\section{Imaginary-time correlators and the choice of thermal kernel}

The calculation in Sec.~\ref{sec:wrong} is wrong. It uses the fermionic kernel for a bosonic operator, a density wave of the electron gas, and concludes that the gas leaves a static potential unscreened. Its equations carry the label W and its results the subscript F, to keep them apart from the valid relations.

\subsection{Conventions and model}

A system with a time-independent Hamiltonian $H$ is in equilibrium at temperature $T$, with $\beta=1/k_BT$, $Z=\mathrm{Tr}\,e^{-\beta H}$ and $\langle X\rangle=Z^{-1}\mathrm{Tr}(e^{-\beta H}X)$. The volume is finite, the energies $E_a$ are discrete, and the thermal weights are $p_a=e^{-\beta E_a}/Z$. The operator $A$ is nonzero, Hermitian and bosonic, meaning that each of its terms contains an even number of fermion creation and annihilation operators. The averages $\langle A^2\rangle$ and $\langle[A,[H,A]]\rangle$ are taken to be finite.

The imaginary-time correlator is
\begin{equation}
G(\tau)=\langle A(\tau)A\rangle,\qquad A(\tau)=e^{H\tau/\hbar}Ae^{-H\tau/\hbar},\qquad 0\le\tau\le\beta\hbar,
\label{eq:G}
\end{equation}
and its Matsubara transform, for integer $n$, is
\begin{equation}
\tilde G(i\nu_n)=\frac1\hbar\int_0^{\beta\hbar}d\tau\,e^{i\nu_n\tau}G(\tau),\qquad \nu_n=\frac{2\pi n}{\beta\hbar}.
\label{eq:mats}
\end{equation}
Transforms of this kind are evaluated with the integral
\begin{equation}
\int_0^{\beta\hbar}d\tau\,e^{(i\nu-\omega)\tau}=\frac{1-e^{i\nu\beta\hbar}e^{-\beta\hbar\omega}}{\omega-i\nu},
\label{eq:basic}
\end{equation}
in which $e^{i\nu\beta\hbar}=1$ for $\nu=\nu_n$.

A perturbation $-f(t)A$ with $f\propto e^{-izt}$ and $\mathrm{Im}\,z>0$ produces, to first order, $\delta\langle A\rangle=\chi(z)f$. The Kubo formula gives the retarded susceptibility as
\begin{equation}
\chi(z)=\frac i\hbar\int_0^\infty dt\,e^{izt}\langle[A_t,A]\rangle,\qquad A_t=e^{iHt/\hbar}Ae^{-iHt/\hbar}.
\label{eq:kubo}
\end{equation}
Its absorptive part is $\chi''(\omega)=\mathrm{Im}\,\chi(\omega+i0)$, and $\chi(0)$ denotes the limit $z\to0$ along the imaginary axis.

The electron gas consists of electrons of mass $m$ and density $n_e$ in a periodic box of volume $V$, with a uniform neutralising background of relative permittivity $\epsilon_b$. For a nonzero wave vector $\mathbf q$ allowed by the box we take
\begin{equation}
A=\sqrt{\frac2V}\sum_j\cos(\mathbf q\cdot\mathbf r_j),\qquad v_q=\frac{e^2}{\epsilon_b\epsilon_0q^2},\qquad \omega_p^2=\frac{n_ee^2}{\epsilon_b\epsilon_0m},
\label{eq:gas}
\end{equation}
in SI units. In second quantisation each term of $A$ has one creation and one annihilation operator, so $A$ is bosonic. The induced density wave adds $-v_q\chi$ times the applied potential to that potential. The ratio of total to applied potential is therefore $1/\epsilon=1-v_q\chi$, which defines the dielectric function $\epsilon$ relative to the background.

The plasmon-pole model is the premise that, at the chosen $\mathbf q$, every transition caused by $A$ changes the energy by $\pm\hbar\omega_p$, with the strength set by $\epsilon(z)=1-\omega_p^2/z^2$. Then
\begin{equation}
v_q\chi(z)=\frac{\omega_p^2}{\omega_p^2-z^2},\qquad v_q\chi''(\omega)=\frac{\pi\omega_p}{2}\bigl[\delta(\omega-\omega_p)-\delta(\omega+\omega_p)\bigr].
\label{eq:pole}
\end{equation}
The temperature enters through $x=\beta\hbar\omega_p/2$. The problem is to construct $G(\tau)$ from $\chi''$ and to obtain the static screening from $G(\tau)$.

\subsection{The wrong attempt}
\label{sec:wrong}

The attempt argues that $A$ is built from electron operators and that electrons obey Fermi statistics. It therefore takes over the kernel that links the imaginary-time Green function of a single fermion to its spectral function:
\begin{equation}
G_F(\tau)=\frac\hbar\pi\int_{-\infty}^{\infty}d\omega\,\chi''(\omega)K_F(\tau,\omega),\qquad K_F=\frac{e^{-\omega\tau}}{1+e^{-\beta\hbar\omega}}.
\tag{W1}\label{eq:W1}
\end{equation}
The kernel can be written as $e^{\omega(\beta\hbar/2-\tau)}/[2\cosh(\beta\hbar\omega/2)]$. Since $\chi''$ is odd, folding the negative frequencies onto the positive ones gives
\begin{equation}
G_F(\tau)=\frac\hbar\pi\int_0^\infty d\omega\,\chi''(\omega)\,\frac{\sinh[\omega(\beta\hbar/2-\tau)]}{\cosh(\beta\hbar\omega/2)}.
\tag{W2}\label{eq:W2}
\end{equation}
With the plasmon pole of Eq.~\eqref{eq:pole} this becomes
\begin{equation}
v_qG_F(\tau)=\frac{\hbar\omega_p}{2}\,\frac{\sinh[\omega_p(\beta\hbar/2-\tau)]}{\cosh x}.
\tag{W3}\label{eq:W3}
\end{equation}
By Eq.~\eqref{eq:basic}, the integral of $e^{i\nu_n\tau}K_F$ over the interval is $\tanh(\beta\hbar\omega/2)/(\omega-i\nu_n)$. The two poles then contribute
\begin{equation}
v_q\tilde G_F(i\nu_n)=\frac{\omega_p\tanh x}{2}\left[\frac1{\omega_p-i\nu_n}-\frac1{\omega_p+i\nu_n}\right]=\frac{i\nu_n\omega_p\tanh x}{\omega_p^2+\nu_n^2}.
\tag{W4}\label{eq:W4}
\end{equation}
Replacing $i\nu_n$ by $z$ gives a function that is analytic in the upper half-plane and decays at infinity, and with it the wrong answer
\begin{equation}
v_q\chi_F(z)=\frac{z\,\omega_p\tanh x}{\omega_p^2-z^2},\qquad \chi_F(0)=0,\qquad \frac1{\epsilon_F(0)}=1.
\tag{W5}\label{eq:W5}
\end{equation}
According to this result, a static potential passes through the gas unscreened at any density and temperature.

\subsection{The symptom}

The result contradicts its own input. Equation~\eqref{eq:pole} has $v_q\chi(0)=1$ and hence $1/\epsilon(0)=0$, which is complete screening. The absorptive part has also changed its parity: that of Eq.~\eqref{eq:W5} is proportional to $\delta(\omega-\omega_p)+\delta(\omega+\omega_p)$ and is even, whereas the input was odd.

The failure can be seen before any transform is taken, and without knowing $\chi(0)$. Inserting eigenstates of $H$ into Eq.~\eqref{eq:G}, with $A_{ab}=\langle a|A|b\rangle$, gives
\begin{equation}
G(\tau)=\frac1Z\sum_{a,b}|A_{ab}|^2\,e^{-(\beta\hbar-\tau)E_a/\hbar}\,e^{-\tau E_b/\hbar}.
\label{eq:lehmann}
\end{equation}
No term is negative, at least one is positive, and exchanging $a$ with $b$ has the same effect as replacing $\tau$ by $\beta\hbar-\tau$. Therefore
\begin{equation}
G(\tau)>0,\qquad G(\beta\hbar-\tau)=G(\tau),\qquad G(\beta\hbar)=G(0)=\langle A^2\rangle.
\label{eq:props}
\end{equation}
Equation~\eqref{eq:W3} violates all three statements. It is odd about the midpoint $\tau=\beta\hbar/2$, vanishes there, and is negative over the second half of the interval. At $\tau=\beta\hbar$ it assigns a negative value to the mean square of a Hermitian operator. This sign change is the symptom that gives the slip away, and it explains the vanishing static response, because the two halves of the interval cancel in the integral. The symmetry in Eq.~\eqref{eq:props} also makes every $\tilde G(i\nu_n)$ real, whereas Eq.~\eqref{eq:W4} is imaginary for $n\ne0$.

Three other checks fail to detect the slip. First, the poles of Eq.~\eqref{eq:W5} lie at the correct frequencies $\pm\omega_p$. Second, Eq.~\eqref{eq:W3} has the initial slope $v_qG_F'(0^+)=-\hbar\omega_p^2/2$, which is the value required by the $f$-sum rule, Eq.~\eqref{eq:fgas} below. Third, if $G_F$ is transformed at the fermionic frequencies $\nu=(2n+1)\pi/\beta\hbar$, the numerator of Eq.~\eqref{eq:basic} becomes $1+e^{-\beta\hbar\omega}$ and cancels the denominator of $K_F$. That transform returns $\omega_p^2/(\omega_p^2+\nu^2)$, the correct value of $v_q\chi(i\nu)$. A round trip from $\chi''$ to imaginary time and back thus succeeds when kernel and frequencies are both fermionic, although the intermediate function is not the correlator of Eq.~\eqref{eq:G}.

\subsection{The faulty line}

The fault is in Eq.~\eqref{eq:W1}; the later lines follow from it correctly. To find what the denominator of the kernel has to be, define the fluctuation spectrum
\begin{equation}
S(\omega)=\sum_{a,b}p_a|A_{ab}|^2\,\delta(\omega-\omega_{ba}),\qquad \omega_{ba}=\frac{E_b-E_a}{\hbar}.
\label{eq:S}
\end{equation}
Both the imaginary-time and the real-time correlator are integrals over it:
\begin{equation}
G(\tau)=\int_{-\infty}^\infty d\omega\,S(\omega)e^{-\omega\tau},\qquad \langle A_tA\rangle=\int_{-\infty}^\infty d\omega\,S(\omega)e^{-i\omega t}.
\label{eq:GS}
\end{equation}
The opposite order, $\langle AA_t\rangle$, has the spectrum $S(-\omega)$. Exchanging $a$ with $b$ in Eq.~\eqref{eq:S} and using $p_b=p_ae^{-\beta\hbar\omega_{ba}}$ gives the detailed-balance relation $S(-\omega)=e^{-\beta\hbar\omega}S(\omega)$. Hence
\begin{equation}
\langle A_tA\mp AA_t\rangle=\int_{-\infty}^\infty d\omega\,\bigl(1\mp e^{-\beta\hbar\omega}\bigr)S(\omega)\,e^{-i\omega t}.
\label{eq:pm}
\end{equation}

The denominator of a kernel has to remove the factor $1\mp e^{-\beta\hbar\omega}$ and so restore $S$. A spectral function defined by an anticommutator, as that of a single fermion is, needs the plus sign. The susceptibility in Eq.~\eqref{eq:kubo} is defined by a commutator and needs the minus sign. The statistics of the particles did not enter Eq.~\eqref{eq:pm}: it determines the energies and matrix elements, and through them $\chi''$, but leaves the relation between $\chi''$ and $S$ unchanged. The correct kernel and its relation to the one used are
\begin{equation}
K_B(\tau,\omega)=\frac{e^{-\omega\tau}}{1-e^{-\beta\hbar\omega}},\qquad K_F=K_B\tanh\frac{\beta\hbar\omega}{2}.
\label{eq:KB}
\end{equation}
The slip thus multiplies the fluctuation spectrum by $\tanh(\beta\hbar\omega/2)$. This factor reduces the weight at positive frequencies and reverses its sign at negative frequencies.

\subsection{The mended derivation}

\paragraph{Spectral representation.}
Insert the commutator from Eq.~\eqref{eq:pm} into Eq.~\eqref{eq:kubo}. For $\mathrm{Im}\,z>0$ the time integral of $e^{i(z-\omega)t}$ is $i/(z-\omega)$, so that
\begin{equation}
\chi(z)=\frac1\pi\int_{-\infty}^\infty d\omega\,\frac{\chi''(\omega)}{\omega-z},\qquad \chi''(\omega)=\frac\pi\hbar\bigl(1-e^{-\beta\hbar\omega}\bigr)S(\omega).
\label{eq:fdt}
\end{equation}
The second relation is the fluctuation--dissipation theorem. Its right side equals $(\pi/\hbar)[S(\omega)-S(-\omega)]$, which shows that $\chi''$ is odd. The thermal factor vanishes at $\omega=0$, so $\chi''$ carries no information on the part $C\delta(\omega)$ of the spectrum, where
\begin{equation}
C=\sum_{a,b:\,E_a=E_b}p_a|A_{ab}|^2\ge0.
\label{eq:C}
\end{equation}
Solving Eq.~\eqref{eq:fdt} for $S$ at $\omega\ne0$ and restoring this part in Eq.~\eqref{eq:GS} gives
\begin{equation}
G(\tau)=C+\frac\hbar\pi\int_{-\infty}^\infty d\omega\,\chi''(\omega)K_B(\tau,\omega).
\label{eq:full}
\end{equation}
Now $K_B=e^{\omega(\beta\hbar/2-\tau)}/[2\sinh(\beta\hbar\omega/2)]$ has a denominator that is odd in $\omega$, like $\chi''$. On folding, the two exponentials add:
\begin{equation}
G(\tau)=C+\frac\hbar\pi\int_0^\infty d\omega\,\chi''(\omega)\,\frac{\cosh[\omega(\beta\hbar/2-\tau)]}{\sinh(\beta\hbar\omega/2)}.
\label{eq:spectral}
\end{equation}
This form is symmetric about the midpoint, and it is positive because $\chi''\ge0$ for $\omega>0$, in agreement with Eq.~\eqref{eq:props}.

\paragraph{Matsubara transform and static response.}
At $\nu=\nu_n$ the numerator of Eq.~\eqref{eq:basic} cancels the denominator of $K_B$ and leaves $1/(\omega-i\nu_n)$. Comparing the transform of Eq.~\eqref{eq:full} with Eq.~\eqref{eq:fdt} gives, for $n\ge0$,
\begin{equation}
\tilde G(i\nu_n)=\chi(i\nu_n)+\beta C\,\delta_{n0},\qquad \chi(i\nu_n)=\frac2\pi\int_0^\infty d\omega\,\frac{\omega\chi''(\omega)}{\omega^2+\nu_n^2}.
\label{eq:cont}
\end{equation}
The coefficients with negative $n$ follow from $\tilde G(-i\nu_n)=\tilde G(i\nu_n)$. The term $n=0$ reads
\begin{equation}
\chi(0)=\frac1\hbar\int_0^{\beta\hbar}d\tau\,G(\tau)-\beta C.
\label{eq:static}
\end{equation}
The static susceptibility equals the integral of $G/\hbar$ if and only if $C=0$, that is, if $A$ has no matrix elements between states of equal energy, diagonal ones included.

\paragraph{Uniqueness of the continuation.}
The integral of $S$ is $\langle A^2\rangle$, so Eq.~\eqref{eq:fdt} gives $|\chi(z)|\le2\langle A^2\rangle/(\hbar\,\mathrm{Im}\,z)$. Suppose that a second function is analytic in the upper half-plane, takes the values $\tilde G(i\nu_n)$ for all $n\ge1$, and is bounded for $\mathrm{Im}\,z\ge\nu_1/2$. The difference between this function and $\chi$ is bounded and analytic there, and it has zeros at the heights $y_n=n-1/2$ above the boundary, in units of $\nu_1$.

By Blaschke's theorem, such zeros of a bounded analytic function that does not vanish identically must have a finite sum $\sum_ny_n/(1+y_n^2)$. Here the sum diverges like the harmonic series. The difference is therefore zero in that region and, by the identity theorem, throughout the upper half-plane. The substitution $i\nu_n\to\omega+i0$, made in the bounded interpolating function, thus gives the retarded susceptibility uniquely. Decay along the imaginary axis alone is insufficient: the function $\sinh(\beta\hbar z/2)/(z+i\nu_1)$ decays along that axis and vanishes at every $i\nu_n$ with $n\ge1$, so any multiple of it could be added.

\paragraph{Initial slope and $f$-sum rule.}
Equation~\eqref{eq:G} gives $G'(0^+)=\langle[H,A]A\rangle/\hbar$. Since $\langle[H,A^2]\rangle=0$, we have $\langle A[H,A]\rangle=-\langle[H,A]A\rangle$, and the slope can be written as a double commutator. In the derivative of Eq.~\eqref{eq:spectral} at $\tau=0$ the hyperbolic sines cancel. Together these give
\begin{equation}
-G'(0^+)=\frac\hbar\pi\int_0^\infty d\omega\,\omega\chi''(\omega)=\frac1{2\hbar}\langle[A,[H,A]]\rangle.
\label{eq:fsum}
\end{equation}
In the derivative of Eq.~\eqref{eq:W2} the hyperbolic cosines cancel in the same way. The wrong kernel therefore reproduces the slope for any $\chi''$.

For the electron gas the interaction commutes with $A$, and the kinetic energy gives $[A,[H,A]]=(\hbar^2/m)\sum_j|\nabla_jA|^2=(2\hbar^2q^2/mV)\sum_j\sin^2(\mathbf q\cdot\mathbf r_j)$. Translational invariance makes the average of each squared sine equal to $1/2$, so that
\begin{equation}
-G'(0^+)=\frac{\hbar n_eq^2}{2m},\qquad -v_qG'(0^+)=\frac{\hbar\omega_p^2}{2}.
\label{eq:fgas}
\end{equation}

\paragraph{The plasmon pole.}
The model has no transitions at zero frequency, so $C=0$. Equations~\eqref{eq:pole}, \eqref{eq:spectral} and \eqref{eq:cont} give
\begin{equation}
v_qG(\tau)=\frac{\hbar\omega_p}{2}\,\frac{\cosh[\omega_p(\beta\hbar/2-\tau)]}{\sinh x},\qquad v_q\tilde G(i\nu_n)=\frac{\omega_p^2}{\omega_p^2+\nu_n^2}.
\label{eq:right}
\end{equation}
The slope satisfies Eq.~\eqref{eq:fgas}, and the continuation returns Eq.~\eqref{eq:pole}. The term $n=0$ gives $v_q\chi(0)=1$, so that $1/\epsilon(0)=0$ and complete static screening is restored.

\subsection{Size of the error}

Dividing the wrong results by the correct ones gives
\begin{equation}
\frac{G_F(\tau)}{G(\tau)}=\tanh x\,\tanh[\omega_p(\beta\hbar/2-\tau)],\qquad \frac{\chi_F(z)}{\chi(z)}=\frac z{\omega_p}\tanh x.
\label{eq:ratio}
\end{equation}
The whole static susceptibility is lost at every temperature. Since $\nu_n/\omega_p=\pi n/x$, the relative error of a Matsubara coefficient is
\begin{equation}
\Delta_n=\left|\frac{\tilde G_F(i\nu_n)}{\tilde G(i\nu_n)}-1\right|=\sqrt{1+\Bigl(\frac{\pi n\tanh x}{x}\Bigr)^2}\ge1.
\label{eq:Delta}
\end{equation}
The mean square $\langle A^2\rangle$, read off at $\tau=0$, comes out too small by the fraction
\begin{equation}
D=1-\frac{G_F(0)}{G(0)}=\frac1{\cosh^2x}.
\label{eq:D}
\end{equation}
This deficit exceeds one per cent when $k_BT>0.167\,\hbar\omega_p$. For $x\to0$ the correct $v_q\langle A^2\rangle$ approaches $k_BT$, while the wrong one falls as $(\hbar\omega_p)^2/4k_BT$.

We evaluate these errors at $T=300$~K, where $\beta\hbar=25.5$~fs, for two model systems. All their material parameters are assumed, and the results belong to the plasmon-pole model.

The first is a doped semiconductor with the assumed values $n_e=0.01$~nm$^{-3}$, $m=0.3\,m_e$ and $\epsilon_b=12$, where $m_e$ is the free-electron mass. It has $\hbar\omega_p=61.9$~meV and $x=1.20$. Table~\ref{tab:G} compares the two correlators. The mean square is too small by $30.7$ per cent, and the first nonzero Matsubara frequency has $\Delta_1=2.40$.

\begin{table}[h]
\centering
\caption{Correct and wrong correlators, Eqs.~\eqref{eq:right} and \eqref{eq:W3}, for the model semiconductor at $300$~K.}
\label{tab:G}
\begin{tabular}{ccc}
\hline
$\tau/\beta\hbar$ & $v_qG$ (meV) & $v_qG_F$ (meV), wrong\\
\hline
$0$ & $37.2$ & $25.8$\\
$1/4$ & $24.4$ & $10.9$\\
$1/2$ & $20.6$ & $0$\\
$3/4$ & $24.4$ & $-10.9$\\
$1$ & $37.2$ & $-25.8$\\
\hline
\end{tabular}
\end{table}

The second is a simple metal with the assumed values $m=m_e$, $\epsilon_b=1$ and $r_s=4$, where $n_e=3/[4\pi(r_sa_0)^3]$ and $a_0$ is the Bohr radius. It has $n_e=25.2$~nm$^{-3}$, $\hbar\omega_p=5.89$~eV and $x=114$. Here $\log_{10}D=-98.4$, so the value at $\tau=0$ is right to better than one part in a million, and the slope there is right as well. Nevertheless $\Delta_1=1.0004$, and the static susceptibility is again zero.

The two halves of the interval account for this contrast. In Eq.~\eqref{eq:right} each half contributes $1/2$ to $v_q\chi(0)$, whereas Eq.~\eqref{eq:W3} gives
\begin{equation}
\frac{v_q}{\hbar}\int_0^{\beta\hbar/2}d\tau\,G_F=-\frac{v_q}{\hbar}\int_{\beta\hbar/2}^{\beta\hbar}d\tau\,G_F=\frac12\Bigl(1-\frac1{\cosh x}\Bigr).
\label{eq:halves}
\end{equation}
The two contributions are $\pm0.223$ in the semiconductor and $\pm0.500$ in the metal. Lowering the temperature brings the first half to its correct value but drives the second to the opposite of its correct value. In both models the fermionic kernel therefore gives $1/\epsilon(0)=1$ where the correct result is $1/\epsilon(0)=0$.

The plot below shows the correct and wrong correlators, Eqs.~\eqref{eq:right} and \eqref{eq:W3}, for the model semiconductor with $\hbar\omega_p=61.9$~meV at $300$~K ($x=1.20$) and at $75$~K ($x=4.79$). The correct $G$ is positive and symmetric about $\tau=\beta\hbar/2$, whereas $G_F$ changes sign there, so that its two halves cancel in the integral at either temperature. At the lower temperature the two curves nearly coincide at small $\tau$, but towards $\tau=\beta\hbar$ the wrong one follows $-G$.

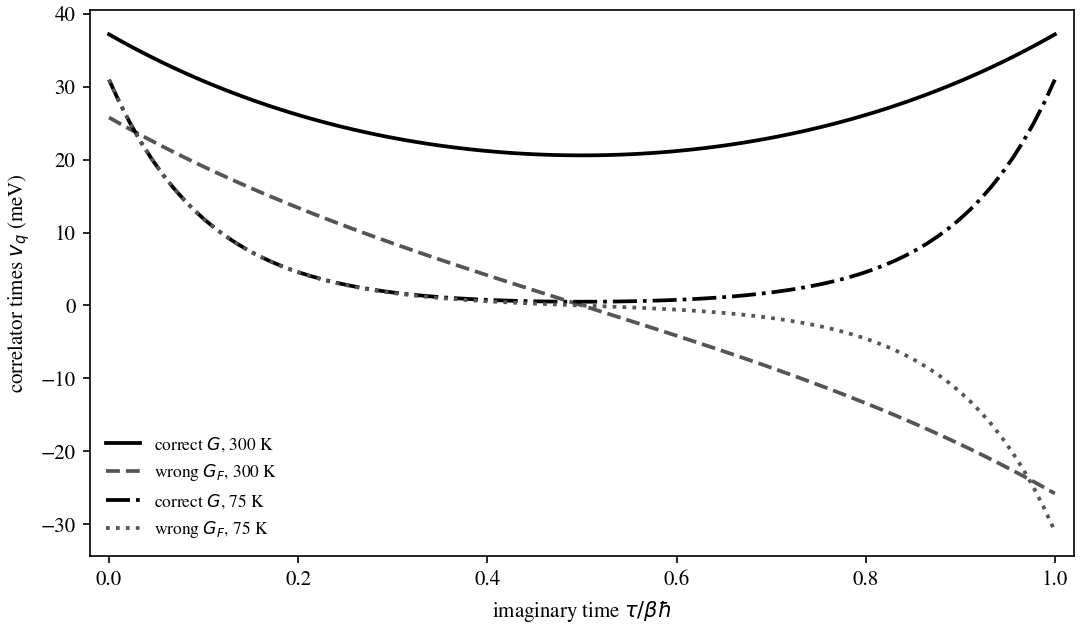

